ATTACHMENT INSTABILITY OF A CF4 SOURCE COLUMN: PARAMETERS FROM THREE RUNS

1. Data and task

A column of CF4 plasma in a remote source carries a current. Sought: how ionization, attachment and energy loss depend on electron temperature, how much detachment the steady column needs, and whether a small disturbance grows.

The values below are made for the exercise. They have the form a Monte Carlo calculation of electrons in CF4 gives, and are rounded as such data are. Each run has a uniform field E, set without error. The CF4 density is the same in all runs.

Symbols:
- T_e: two thirds of the mean electron energy, in eV
- w: drift speed
- ν_i, ν_a: ionizations and attachments per electron and unit time

Run | E (V/cm) | T_e (eV) | w (km/s) | ν_i (1/ms) | ν_a (1/ms)
1 | 27.90 | 1.51 | 98 | 12.1 | 252
2 | 30.00 | 1.65 | 105 | 30.4 | 318
3 | 32.25 | 1.81 | 113 | 75.6 | 408

Relative standard errors: s = 0.02 for each ν_i and ν_a, s_T = 0.01 for each T_e, s_w = 0.01 for each w. Errors are taken as independent between runs and between quantities. Run 2 is the operating point.

Model for the span of the runs:
ν_i ∝ T_e^I, ν_a ∝ T_e^A, energy loss per electron P ∝ T_e^l, with l > 0.
Unknown: I, A, l, the detachment supply and the growth rate γ.

2. Premises for the column

- The disturbance varies along the current. Electrons carry the current, by drift. The plasma is quasi-neutral and the supply holds the current density j.
- Mobility μ is constant: j = e n_e μ E.
- Electron energy balances locally and at each instant: e μ E² = P(T_e).
- Heavy neutrals detach electrons from F⁻ at a rate D per volume. The densities of F⁻ and of these neutrals, and the rate coefficient, are frozen. So D is constant.
- Wall loss of electrons and electron–ion recombination are left out.

Quasi-neutrality makes j uniform along the column. The electron flux has magnitude j/e, so its divergence is zero. What remains of the electron balance is

dn_e/dt = (ν_i − ν_a) n_e + D.

In the steady state n_e = n_0 and

D/n_0 = ν_a − ν_i.

Since D > 0, the steady column needs ν_a > ν_i. Detachment makes up the difference.

3. Growth rate

Let y = n_e/n_0. From here ν_i and ν_a without argument are steady values.

Fixed j: E/E_0 = 1/y.
Heating per electron: e μ E² ∝ y^(−2).
Energy balance: (T_e/T_0)^l = y^(−2), so T_e/T_0 = y^(−2/l).

A local fall in n_e heats the electrons. Put

a = 2·A/l, b = 2·I/l.

Then ν_a varies as y^(−a) and ν_i as y^(−b). The electron balance, divided by n_0, becomes

dy/dt = ν_i y^(1−b) − ν_a y^(1−a) + ν_a − ν_i.

Set y = 1 + η with small η. To first order

y^(1−b) = 1 − (b−1)η,
y^(1−a) = 1 − (a−1)η.

The constant terms cancel. What is left is dη/dt = γη with

γ = ν_a(a − 1) − ν_i(b − 1).

The column is unstable when γ > 0, that is

ν_a(2·A/l − 1) > ν_i(2·I/l − 1).

Reading of the two terms: where n_e falls by a small fraction f, attachment per volume rises by the fraction (a−1)f and ionization per volume by (b−1)f. With a > 1, the extra attachment deepens the fall. With b > 1, the extra ionization fills it. The sign of γ says which wins. The equation is linear in η, so a local surplus grows at the same rate as a local deficit.

4. Exponents from the runs

In a run the field is set and T_e follows from e μ E² = P. With constant μ,

T_e ∝ E^(2/l), ν_a ∝ E^a, ν_i ∝ E^b.

So a and b are slopes against ln E and can be read without T_e. Define the spans

d = ln(E_3/E_1) = 0.145,
τ = ln(T_3/T_1) = 0.181.

Outer runs give

a = ln(ν_a3/ν_a1)/d = 3.33,
b = ln(ν_i3/ν_i1)/d = 12.6.

Temperature enters for the separate exponents:

l = 2·d/τ = 1.60,
A = ln(ν_a3/ν_a1)/τ = 2.66,
I = ln(ν_i3/ν_i1)/τ = 10.1.

Consistency: 2·A/l = a and 2·I/l = b, since τ cancels.

5. Detachment and growth at run 2

Detachment supply per electron:

D/n_0 = ν_a2 − ν_i2 = 288 1/ms.

The two terms of γ:

ν_a2(a − 1) = 740 1/ms,
ν_i2(b − 1) = 354 1/ms.

Their difference:

γ = 385 1/ms.

The attachment term is the larger one, so the model column is unstable. A disturbance grows by the factor e in 1/γ = 2.59 µs.

The condition can also be put as a ratio. Since a > 1, instability needs

ν_a/ν_i > (b − 1)/(a − 1) = 5.01.

Run 2 has ν_a/ν_i = 10.5. The steady balance alone asks for a ratio above 1. Between 1 and the threshold the column is steady and stable.

6. How errors carry into the exponents

Small relative errors are errors of the logarithm. The difference of two independent logarithms, each with error s, has error s√2. So

σ(a) = σ(b) = s√2/d = 0.195.

For l, A and I the span τ is itself uncertain, with σ(τ) = s_T√2. Its relative error is

r = s_T√2/τ = 0.0780.

All three exponents contain 1/τ. To first order:

σ(l) = l r,
σ(A)² = 2(s/τ)² + (A r)²,
σ(I)² = 2(s/τ)² + (I r)².

Results:

l = 1.60 ± 0.12
A = 2.66 ± 0.26
I = 10.1 ± 0.80

In A and in I the temperature part exceeds the counting part: A r = 0.21 and I r = 0.79, against s√2/τ = 0.16.

For the detachment supply the errors of ν_a2 and ν_i2 add in squares:

σ(D/n_0) = s √(ν_a2² + ν_i2²) = 6.4 1/ms.

7. How errors carry into the growth rate

Write γ in the readings themselves:

γ = ν_a2[ln(ν_a3/ν_a1)/d − 1] − ν_i2[ln(ν_i3/ν_i1)/d − 1].

Derivatives with respect to the logarithm of each reading:

ν_a3: ν_a2/d
ν_a1: −ν_a2/d
ν_a2: ν_a2(a − 1)
ν_i3: −ν_i2/d
ν_i1: ν_i2/d
ν_i2: −ν_i2(b − 1)

Each logarithm has error s. Square, add and take the root:

σ(γ) = s √{ν_a2²[(a−1)² + 2/d²] + ν_i2²[(b−1)² + 2/d²]}.

Parts, in 1/ms:

Attachment slope, s√2 ν_a2/d: 62.1
Attachment at run 2, s ν_a2(a−1): 14.8
Ionization at run 2, s ν_i2(b−1): 7.08
Ionization slope, s√2 ν_i2/d: 5.93

Sum in squares:

γ = 385 ± 64 1/ms.

The value lies 6.0 standard errors above zero. The attachment slope supplies the fraction 0.93 of the variance. The outer attachment runs therefore repay extra computing first: four times as many independent repeats of runs 1 and 3 halve the error of the slope.

8. Temperature errors cancel

No T_e stands in the formula of section 7. An error in τ moves A, I and l, yet leaves γ alone. The same follows from the exponents. The derivatives of γ are

∂γ/∂A = 2ν_a/l,
∂γ/∂I = −2ν_i/l,
∂γ/∂l = −(aν_a − bν_i)/l.

An error of τ multiplies A, I and l by one common factor 1 + ε. The change of γ is then

ε[A ∂γ/∂A + I ∂γ/∂I + l ∂γ/∂l] = ε[aν_a − bν_i − (aν_a − bν_i)] = 0.

If σ(A), σ(I) and σ(l) are put in as though independent, this cancellation is lost. The result would be 121 1/ms in place of 64 1/ms, too large by the factor 1.9. The exponents share τ, so their covariances belong in the sum.

Scale errors common to all runs behave differently from random ones:

- A common factor on E leaves d, a, b and γ unchanged.
- A common factor on T_e leaves τ and all exponents unchanged.
- A common factor on every ν_a leaves a unchanged, but multiplies the attachment term of γ.
- A common factor on every ν_i leaves b unchanged, but multiplies the ionization term of γ.

9. Tests of the premises on the data

Constant mobility. It requires w ∝ E, a slope of 1 in the logarithms. The outer runs give

ln(w_3/w_1)/d = 0.983 ± 0.098.

The slope agrees with 1 within one standard error.

Power laws. The fields are spaced almost equally in ln E. A power law then puts the logarithm of run 2 at the mean of the outer logarithms. For a reading X the deviation is

ρ = ln X_2 − ½(ln X_1 + ln X_3).

Its error is √(1 + ¼ + ¼) = √(3/2) times the error of one logarithm.

ν_a: ρ = −0.0083, error 0.024
ν_i: ρ = 0.0051, error 0.024
T_e: ρ = −0.0019, error 0.012

All three deviations lie within one standard error. The unequal spacing of the fields shifts ρ of ν_i by b[ln E_2 − ½(ln E_1 + ln E_3)] = 0.0016, less than a tenth of s.

Fast energy balance. Hold n_e and j fixed and disturb T_e alone. Then E is fixed too, and

(3/2) dT_e/dt = e μ E² − P(T_e).

To first order δT_e decays at the rate

κ = 2lP/(3T_e), with P = e w E.

Run 2 gives κ = 204 1/µs, which is 528 times γ. The temperature relaxes faster than the disturbance grows, as energy balance at each instant requires. That the balance is also local remains a premise.

10. Use of all three runs

Section 5 took ν_a and ν_i from run 2 alone. A least-squares line through three logarithms, equally spaced and equally weighted, has

slope = (third − first)/d,
value at the centre = mean of the three.

The slopes a and b stay as they are. The central frequencies become geometric means:

ν_a = 320 1/ms,
ν_i = 30.3 1/ms.

Their relative error is s/√3. The mean and the slope are uncorrelated, because errors of runs 1 and 3 enter the mean with equal signs and the slope with opposite signs. Hence

σ(γ) = s √{ν_a²[(a−1)²/3 + 2/d²] + ν_i²[(b−1)²/3 + 2/d²]}

and

γ = 391 ± 63 1/ms.

The shift from section 7 is less than a fifth of a standard error. The error shrinks little, since the slope of attachment, which dominates it, is the same in both estimates.

11. Field of marginal stability

Consider steady columns at other fields, with the same CF4 density and each closed by detachment. Let z = E/E_2 and continue the power laws:

γ(z) = ν_a2(a−1) z^a − ν_i2(b−1) z^b.

Here b > a > 1, so ionization overtakes as z rises. With

Q = ν_a2(a−1)/[ν_i2(b−1)] = 2.09

the growth rate vanishes at

ln z* = u = ln Q/(b − a) = 0.0790.

So E* = E_2 e^u = 32.5 V/cm. Below E* the column is unstable, above it stable. At E* the ratio ν_a/ν_i equals (b−1)/(a−1), which exceeds 1, so detachment can still close the balance there.

Field E is varied in the plot of the two terms of γ(z), attachment ν_a2(a−1) z^a and ionization ν_i2(b−1) z^b, with the CF4 density, a = 3.33 and b = 12.6 held fixed. The attachment term lies above the ionization term up to E* = 32.5 V/cm and below it beyond, so their difference γ changes sign where the curves cross.

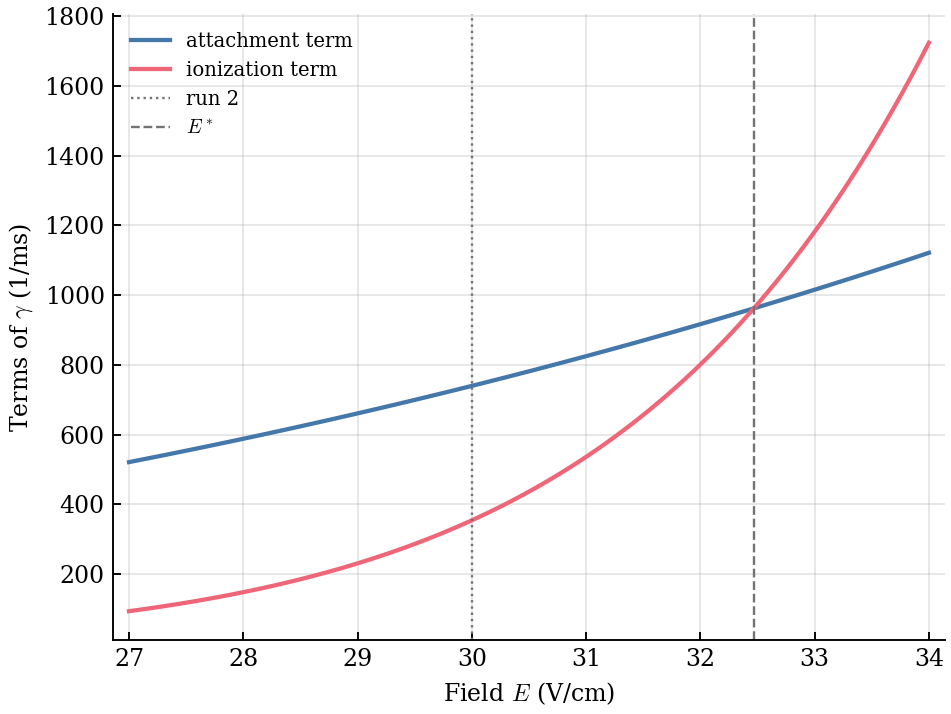

Error of u. Differentiate:

∂u/∂ln ν_a2 = 1/(b−a)
∂u/∂ln ν_i2 = −1/(b−a)
∂u/∂a = [1/(a−1) + u]/(b−a)
∂u/∂b = −[1/(b−1) + u]/(b−a)

The four quantities come from different readings and are independent. Thus

σ(u) = √{2·s² + σ(a)²([1/(a−1) + u]² + [1/(b−1) + u]²)}/(b−a) = 0.012.

Since E* = E_2 e^u, σ(E*) = E* σ(u):

E* = 32.5 ± 0.38 V/cm.

The estimate lies above the field of run 3 by less than one standard error. The data do not settle on which side of E* run 3 lies.

12. Accuracy needed for the sign

σ(γ) is proportional to s. To keep γ two standard errors above zero at run 2, with the same central readings, s may rise to

s_max = s γ/(2σ(γ)) = 0.060.

This holds for linear propagation, as used throughout. The accuracy of T_e sets no such limit: it decides how well I, A and l are known one by one, while the sign of γ rests on the frequencies and the set fields.

13. Inferred parameters

l = 1.60 ± 0.12
A = 2.66 ± 0.26
I = 10.1 ± 0.80
D/n_0 = 288 ± 6.4 1/ms
γ = 385 ± 64 1/ms (run 2)
E* = 32.5 ± 0.38 V/cm

At run 2 attachment rises less steeply with T_e than ionization does, A < I. The column is unstable all the same, because ν_a exceeds ν_i by more than the ratio (b−1)/(a−1).